Student: In an anneal of fixed length, a higher temperature means a larger boron diffusivity. Why should transient enhanced diffusion (TED) pass through a maximum as the temperature is raised?

Lecturer: Because the enhancement draws on a finite stock of self-interstitials. In our model, at large supersaturation, heating raises the enhanced diffusivity but shortens the time for which the stock lasts by a larger factor. So TED grows with temperature while the stock outlasts the anneal, and falls once it does not. We'll fix the model and obtain the maximum in two ways.

Silicon fills the half-space x > 0. The implant leaves Q excess interstitials per unit area, stored in defects that lie in a plane at depth R. The wafer is held at a constant temperature T for a time t, with no ramps. Write s for the running time and β = 1/kT, with k Boltzmann's constant. Free interstitials have concentration C_I, equilibrium concentration C_I* and a uniform diffusivity D_I. Their excess u = C_I − C_I* starts from zero, is held at zero at the surface, and is neither trapped nor annihilated in the bulk.

Student: You still need a law for the release from the defects.

Lecturer: That is the pinning premise. While any stock remains, the defects hold C_I in their plane at S C_I*, with a supersaturation S > 1 that depends on temperature but not on the remaining stock. The excess there is then u_p = (S − 1)C_I*. Once the stock is gone, the plane neither emits nor absorbs.

Boron is taken to diffuse through interstitials, with D_B = D_B* C_I/C_I*, and not to act back on them. With the abbreviation P = D_I C_I*, the temperature laws are

D_B* = D₀ exp(−βE_B),  P = A exp(−βE_SD),  S = S₀ exp(βE_c).  (1)

Here E_B is the activation energy of equilibrium boron diffusion, E_SD is that of the interstitial self-diffusion product D_I C_I*, and E_c is the formation energy per interstitial stored in a defect. The prefactors and energies are constants, and we assume 0 < E_c < E_B < E_SD.

Student: D_B varies with depth and time, so what do you mean by "Dt"?

Lecturer: Its time integral at the depth R. The equilibrium part is D_B* t, and the TED contribution is the remainder,

X = (D_B*/C_I*) ∫₀ᵗ u(R, s) ds.  (2)

We want X as a function of T at fixed t.

First derivation: steady flux and defect lifetime

Lecturer: Suppose that the free interstitials take up their steady profile at once. Then ∂²u/∂x² = 0 on either side of the defect plane. The bounded solution with u = 0 at the surface and u = u_p at R is u = u_p x/R for x < R and u = u_p beyond. No flux goes into the bulk, and the flux to the surface is D_I u_p/R. This constant flux empties the stock in the time

τ = QR/(D_I u_p) = QR/[P(S − 1)].  (3)

Afterwards there is no source, and the steady solution is u = 0. The integrand in (2) is therefore u_p for the shorter of the times t and τ, and zero for the rest, so X = D_B*(S − 1) min(t, τ). Inserting (3) gives

X = min(X₁, X₂),  X₁ = D_B*(S − 1)t,  X₂ = D_B* QR/P.  (4)

The branch X₁ applies when the defects survive the anneal, and X₂ when they dissolve during it.

Student: S has dropped out of X₂. Surely a higher supersaturation moves more boron.

Lecturer: It moves boron faster, and it drains the stock faster by the same factor S − 1. The product of rate and duration is unchanged.

Now take S ≫ 1, so that S − 1 can be replaced by S, and insert (1):

X₁ = D₀S₀t exp[−(E_B − E_c)/kT],
X₂ = (D₀QR/A) exp[(E_SD − E_B)/kT].  (5)

Since E_B > E_c, the first rises with temperature: D_B* gains more than S loses. Since E_SD > E_B, the second falls: P, which removes the interstitials, gains more than D_B* does.

Student: Neither branch has a vanishing derivative, so where is the maximum?

Lecturer: At a corner. The ratio X₂/X₁ equals τ/t, and

τ = (QR/(AS₀)) exp[(E_SD − E_c)/kT]

decreases steadily with T. Below the temperature T_p at which τ = t, we are on the rising branch. Above it we are on the falling branch. Hence X peaks where τ(T) = t, which is where the defects run out just as the anneal ends. Solving for the temperature,

kT_p = (E_SD − E_c)/Λ,  Λ = ln[AS₀t/(QR)],  (6)

provided Λ > 0. For the height, put (6) into the first line of (5). The exponential becomes [QR/(AS₀t)] raised to the power (E_B − E_c)/(E_SD − E_c). Call that power 1 − γ. Then

X_p = D₀ (S₀t)^γ (QR/A)^(1−γ),  γ = (E_SD − E_B)/(E_SD − E_c).  (7)

Student: You replaced S − 1 by S before locating the maximum. Could that have put it on the corner artificially?

Lecturer: Keep the 1 and differentiate X₁ in (4):

d ln X₁/dβ = −E_B + E_c S/(S − 1).

This is negative, so that X₁ rises with T, when S > E_B/(E_B − E_c). Since S grows on cooling, the inequality holds at all lower temperatures if it holds where τ = t. At higher temperatures X cannot exceed the falling X₂, which contains no S. So under that inequality the peak remains at τ = t, with τ taken from (3). The condition S ≫ 1 is what gives the closed forms (5) to (7).

Second derivation: a moment identity and two ceilings

Student: I don't accept the steady profile. A constant u_p out to infinite depth holds infinitely many interstitials, and you started with Q.

Lecturer: Then drop it and keep the full time dependence. Let N(s) be the stock per unit area, with N(0) = Q, and let g(s) = −dN/ds be the rate of release. The excess obeys

∂u/∂s = D_I ∂²u/∂x² + g(s) δ(x − R),  (8)

where δ is the Dirac delta function. At any finite time u and its gradient vanish at great depth. We need no solution of (8) yet. Give each excess interstitial the weight w(x) = min(x, R), and add up the weights of the stored and the free ones:

M(s) = R N(s) + ∫₀^∞ w u dx.

At the start M = QR. Differentiate, using (8):

dM/ds = −Rg + w(R)g + D_I ∫₀^∞ w (∂²u/∂x²) dx.

The first two terms cancel because w(R) = R. Integrate the last one by parts. The boundary term w ∂u/∂x vanishes at the surface, where w = 0, and at infinity. The slope of w is 1 for x < R and 0 beyond, so what remains is −D_I times the integral of ∂u/∂x from 0 to R. With u = 0 at the surface,

dM/ds = −D_I u(R, s).  (9)

The right side contains the integrand of (2). Integrating over the anneal,

X = (D_B*/P) [QR − M(t)].  (10)

Student: You have traded one unknown for another. I don't know M(t).

Lecturer: Bounds will do. Use the maximum principle for the diffusion equation: in a region without sources, u stays between the extremes of its initial and boundary values. During pinning, apply it on each side of the plane, where those values lie between 0 and u_p. After the stock has gone, apply it to the whole half-space. It gives 0 ≤ u ≤ u_p throughout.

From u ≤ u_p and (2) we get X ≤ D_B*(S − 1)t. From u ≥ 0 and N ≥ 0 we get M ≥ 0, and then (10) gives X ≤ D_B* QR/P. These are the expressions X₁ and X₂, now obtained as two ceilings that both hold at every temperature. One is set by the available time and the other by the available stock.

Student: And you find the peak without following either branch?

Lecturer: Yes. The smaller of two positive numbers cannot exceed a weighted geometric mean of them. For any weight γ between 0 and 1,

X ≤ min(X₁, X₂) ≤ X₁^γ X₂^(1−γ),  (11)

and the second inequality is an equality if and only if X₁ = X₂. Insert (1) with S ≫ 1. The mean becomes D₀(S₀t)^γ (QR/A)^(1−γ) times an exponential in β, whose exponent is

β[(1 − γ)(E_SD − E_B) − γ(E_B − E_c)].

Choose γ to make the bracket vanish. That requires γ = (E_SD − E_B)/(E_SD − E_c), which lies between 0 and 1 by the ordering of the energies. The mean is then independent of temperature, and it equals the X_p of (7). No anneal of length t can exceed it, whatever its temperature.

To reach it we need X₁ = X₂, that is, D_I u_p t = QR. By (9), M falls at the constant rate D_I u_p during pinning, so QR/(D_I u_p) is the time in which that rate would bring M to zero. Call this time τ; it agrees with (3). The condition is again τ = t. Written out, it is AS₀t exp[−β(E_SD − E_c)] = QR, and its solution β_p = 1/kT_p is (6).

Student: A ceiling isn't a peak. The true curve could lie far below it.

Lecturer: So we need a floor too. If the defects survive the anneal, u(R, s) = u_p throughout and X = X₁. Otherwise they vanish at some time t_d, and t_d ≤ τ because M cannot become negative. By (9), M does not increase afterwards, so M(t) ≤ M(t_d). At t_d the stock is zero, and M consists of free interstitials.

Up to t_d, the maximum principle applied to u − u_p x/R gives u ≤ u_p x/R for x < R. For x > R we have a half-space whose boundary has been held at u_p since s = 0, and the solution is

u = u_p erfc[(x − R)/(2√(D_I s))].

Its integral over x > R is 2u_p√(D_I s/π). Weight the two regions with w and use t_d ≤ τ:

M(t) ≤ u_p R²/3 + 2u_p R √(D_I τ/π).

Divide by QR = D_I u_p τ. The result is M(t) ≤ εQR, with

ε = η²/3 + 2η/√π,  η = R/√(D_I τ).  (12)

Putting this into (10) and collecting both cases,

min[X₁, (1 − ε)X₂] ≤ X ≤ min(X₁, X₂).  (13)

As η → 0 the floor meets the ceiling, and the whole curve (4) follows without a steady profile.

Student: For finite η, how far from T_p can the maximum be?

Lecturer: At the T_p of (6), equation (4) gives X₁ = (1 − 1/S)X_p and X₂ = X_p. Evaluate ε and S at that temperature and suppose 1/S ≤ ε < 1. By (13), X is then at least (1 − ε)X_p there. At the true maximum both ceilings must therefore be at least that high. For S ≫ 1 the ceilings are

X₁ = X_p exp[−(E_B − E_c)(β − β_p)],
X₂ = X_p exp[(E_SD − E_B)(β − β_p)].

Taking logarithms confines the maximum to

ln(1 − ε)/(E_SD − E_B) ≤ β − β_p ≤ −ln(1 − ε)/(E_B − E_c),  (14)

and its height lies between (1 − ε)X_p and X_p.

A lamp anneal in numbers

Student: Is that interval narrow for a 1 s lamp anneal of a 5 keV boron implant?

Lecturer: Represent the implant by an assumed depth R = 20 nm and an assumed stock Q = 10¹⁴ cm⁻². Assume also D₀ = 1 cm²/s, E_B = 3.5 eV, A = 10²⁶ cm⁻¹ s⁻¹, E_SD = 5.0 eV, S₀ = 1 and E_c = 0.8 eV. The results belong to this model and are not measured properties of silicon.

The rising branch has E_B − E_c = 2.7 eV and the falling branch has E_SD − E_B = 1.5 eV. Equation (6) gives Λ = 40.75 and T_p = 1196 K. Equation (7) gives γ = 0.357 and X_p = 419 nm². On either side of the peak, (3) and (4) give:

T = 1100 K: τ = 35.0 s, X = 42.6 nm², defects survive
T = 1150 K: τ = 5.10 s, X = 147 nm², defects survive
T = 1250 K: τ = 0.172 s, X = 223 nm², defects dissolve
T = 1300 K: τ = 0.0383 s, X = 131 nm², defects dissolve

At the peak S = 2350, far above the threshold E_B/(E_B − E_c) = 1.30. Solving τ = t with S − 1 kept in (3) raises T_p by 0.012 K.

For your interval we need D_I separately. Assume D_I = 10⁻⁶ cm²/s at T_p. Then η = 0.0020 and ε = 0.0023. The condition 1/S ≤ ε < 1 is met, and (14) places the maximum between 0.10 K below T_p and 0.19 K above it.

Student: The total Dt also contains D_B* t, which keeps rising. Does that erase the peak?

Lecturer: Use (4). Below T_p both parts rise with T. Above it, the derivative of the total with respect to β is (E_SD − E_B)X₂ − E_B D_B* t. At the corner X₂ = (S − 1)D_B* t, so the total falls with T just above the corner when S > E_SD/(E_SD − E_B). That threshold is 3.33 here, so the total keeps a local maximum at the same temperature.

The position of the peak does depend on the anneal time. By (6) and (7), a tenfold shorter anneal moves it up to 1268 K and multiplies its height by 10^(−γ) = 0.44.

Why does a shorter anneal give a peak that is both hotter and lower? The plot shows X from (4) against T for t = 1 s and for anneals ten times longer and ten times shorter, with Q, R and the constants in (1) held at the values above. The rising branch X₁ is proportional to t, while all three curves share the falling branch X₂, so shortening the anneal slides the corner at τ = t down that common branch to a higher temperature.

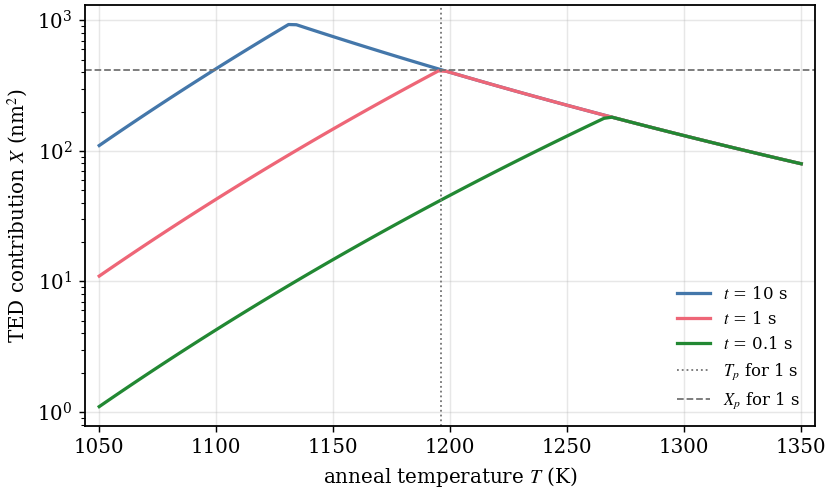

What each route assumes

Student: The two arguments agree, but they started from the same model. Which premises do they share?

Lecturer: Both assume an isothermal anneal, one plane of defects with a fixed initial stock, a surface that is a perfect sink, no loss in the bulk, pinning at a supersaturation independent of the stock, and a boron diffusivity proportional to C_I. Both use the laws (1), and both need S ≫ 1 and Λ > 0 for the closed forms of T_p and X_p. Both also need E_c < E_B < E_SD. In the first route this ordering gives the two slopes opposite signs. In the second it puts γ between 0 and 1, as (11) requires.

Student: And what does the first route add?

Lecturer: The steady profile. It takes that profile to form at once, to vanish at once when the stock is gone, and to cost the stock nothing to fill. In return it gives X as an equality with a sharp corner, and D_I and C_I* enter through their product P alone.

Student: The second route must pay for dropping that.

Lecturer: It uses the time-dependent equation (8), the initial condition u = 0 and the maximum principle. It needs D_I separately, through η, and it needs 1/S ≤ ε < 1 at T_p to confine the peak to the interval (14). It returns the bounds (13) and (14), which show that η ≪ 1 is sufficient for the first route's answer: the interstitial diffusion length in the time τ should be much greater than the depth of the defects.

It also shows which result rests on which premise. The identity (10) was obtained for an arbitrary release rate g(s), so the falling ceiling X₂ holds for any release law that keeps u and N non-negative. Pinning enters through the rising ceiling X₁ and through the floor, and with them it confines the peak to the interval (14).